**Transfer of mask slope into the film by mask erosion**

**Statement**

A resist mask on an SiO₂ film has a sloping edge at angle a to the horizontal. In a fluorocarbon plasma the edge is eroded at vertical rate r_v and at an additional lateral rate r_l. The film is etched purely vertically at rate R_f. The foot of the mask then recedes at

u = r_v cot a + r_l,

and the film is left with a plane wall at angle b to the horizontal, where

tan b = R_f/u = S/(cot a + r_l/r_v), with S = R_f/r_v.

**Conventions and model**

The cross-section has its x axis along the original film surface, pointing from the opening into the masked region. The z axis points up, and z = 0 is the interface between mask and film. At time t = 0 the mask foot is at x = 0 and the edge is the line z = x tan a, with 0 < a < π/2. Resist lies below this line and above z = 0.

All rates are constant, with r_v > 0, R_f > 0 and r_l ≥ 0. In a time t, erosion displaces the mask profile by r_l t in the x direction and by −r_v t in the z direction. The rate r_l is therefore the lateral motion that comes on top of the recession caused by lowering a sloping edge. Film under resist is not etched. Exposed film is lowered at R_f, whatever its local slope.

The sloping edge has initial height h₀. The part of it that reaches the interface at time t started at height r_v t, so the straight edge lasts while r_v t ≤ h₀. In terms of the etched depth D = R_f t, this condition is D ≤ S h₀.

**First derivation: clearing time of each column**

This route follows a fixed vertical column at position x > 0 and asks when its resist is used up.

Step 1. After time t the displaced edge is the line

z = (x − r_l t) tan a − r_v t.

Where this expression is positive and the column lies under the sloping edge, it is the resist thickness left in the column.

Step 2. The column clears at the time τ(x) at which the thickness reaches zero:

(x − r_l τ) tan a = r_v τ.

Division by tan a and collection of the terms in τ give

x = (r_v cot a + r_l) τ, so τ(x) = x/u.

The cleared region thus ends at x = ut, which is the position of the mask foot.

Step 3. From time τ(x) onward the column loses film at rate R_f. At the end of the etch, t = T, its surface lies at

z(x) = −R_f (T − x/u), for 0 ≤ x ≤ uT.

Step 4. This is a straight line. It runs from depth R_f T at x = 0 to depth zero at x = uT. Its slope is

dz/dx = R_f/u = R_f/(r_v cot a + r_l).

Since dz/dx = tan b, division of numerator and denominator by r_v gives

tan b = S/(cot a + r_l/r_v). ∎

**Second derivation: matching normal speeds at the moving foot**

This route uses no clearing times. It treats the resist edge and the film wall as two moving fronts that share one point, the mask foot.

Step 1. A front that rises with x at angle θ, with solid below it, has the unit normal (sin θ, −cos θ) pointing into the solid. Let the front advance into the solid at normal speed V. Its intersection with the line z = 0 has velocity (w, 0). The intersection stays on the front, so its velocity component along the normal equals V:

w sin θ = V.

Step 2. For the resist edge, θ = a and the displacement velocity is (r_l, −r_v). Its component along the normal is

V_m = r_l sin a + r_v cos a.

Step 3. For the film wall, let b be the angle of the wall element next to the foot. The displacement velocity of the film surface is (0, −R_f), and its normal component is

V_f = R_f cos b.

Step 4. Film that has just been exposed has lost no thickness. The upper end of the wall therefore coincides with the mask foot, and both fronts meet z = 0 at the same moving point. Their intersection speeds are equal:

V_m/sin a = V_f/sin b,

that is,

r_v cot a + r_l = R_f cot b.

Step 5. The left side is constant in time, so each new wall element is formed at the same angle b. Afterwards all elements descend vertically at the same rate R_f, which leaves their slopes unchanged. The whole wall is plane, with

tan b = R_f/(r_v cot a + r_l) = S/(cot a + r_l/r_v). ∎

**What each route assumes**

Both routes take constant rates, a straight mask edge that lasts through the etch, intact film under the resist and a purely vertical film etch.

The first route assumes in addition that the resist thickness over a column is a single-valued function of x, and that a column's etched depth is R_f multiplied by its exposure time. It does not presuppose a plane wall; the straight line follows from τ(x) being proportional to x.

The second route assumes that the wall has a definite tangent at the foot and that the film surface joins the foot without a step. It needs the normal speed of the resist edge, but no record of when each column cleared. Planarity follows from the constant angle of formation and the uniform descent.

**Consequences**

*Comparison with the mask angle.* Division of the result by tan a gives

tan b/tan a = S/[1 + (r_l/r_v) tan a].

The film wall is steeper than the mask edge exactly when S > 1 + (r_l/r_v) tan a. For r_l = 0 the result reduces to tan b = S tan a.

*Steep mask edge.* For r_l > 0 and a → π/2, cot a vanishes and tan b → R_f/r_l. Lateral erosion then sets the wall angle.

*Isotropic resist erosion.* Let the top and the sloping edge of the resist both recede at normal speed r. The top gives r_v = r, and the edge requires r_l sin a + r cos a = r. Hence

r_l = r (1 − cos a)/sin a = r tan(a/2), u = r/sin a, and tan b = S sin a.

*Rounded reflowed edge.* Let the initial edge be a smooth curve whose height increases with x, with local angle a(ζ) at height ζ and 0 < a(ζ) < π/2. Under the same displacement, the point at height ζ reaches the interface at time ζ/r_v. At that moment the foot recedes at r_v cot a(ζ) + r_l. The film wall formed there has

tan b = S/[cot a(ζ) + r_l/r_v].

At the end of an etch of depth D, this wall element lies at depth D − Sζ. The foot of the resist edge therefore shapes the bottom of the film wall, and higher parts of the edge shape higher parts of the wall. If the resist edge becomes less steep with height, the film wall does so too, because b increases with a.

**Worked model**

Take a straight resist edge at a = 60° with height h₀ = 600 nm, and an SiO₂ etch depth D = 1000 nm. The assumed rates are r_v = 2 nm/s, r_l = 0.4 nm/s and R_f = 8 nm/s. The results below belong to this model.

1. The selectivity is S = 4, and r_l/r_v = 0.200.
2. The mask foot recedes at u = 1.55 nm/s.
3. The wall has tan b = 5.15, so b = 79.0°.
4. The etch lasts D/R_f = 125 s. The foot recedes by D/tan b = 194 nm on this side of the opening.
5. The resist loses a height D/S = 250 nm, which is less than h₀, so the straight edge lasts through the etch.

With r_l set to zero and the other inputs unchanged, the wall angle is 81.8° and the foot recedes by 144 nm. In this model, the additional lateral erosion lowers the wall angle by 2.78° and adds 50 nm to the recession of the foot.

With lateral erosion, the curve of the wall angle b crosses the line b = a at a steep mask edge, at a = 86.2° for r_l/r_v = 0.2 and already at 71.6° for r_l/r_v = 1; beyond the crossing the film wall is less steep than the mask. The plot shows b against the mask angle a for these two ratios and for r_l = 0, with r_v = 2 nm/s and R_f = 8 nm/s held fixed. Without lateral erosion the wall stays steeper than the mask edge throughout.

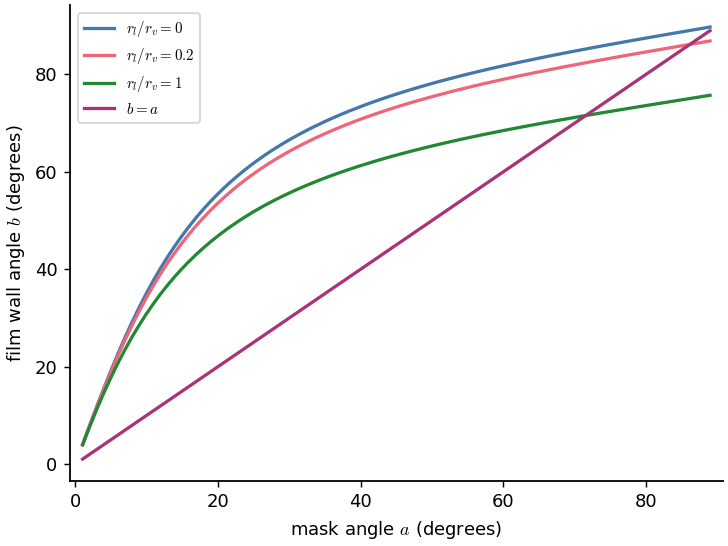

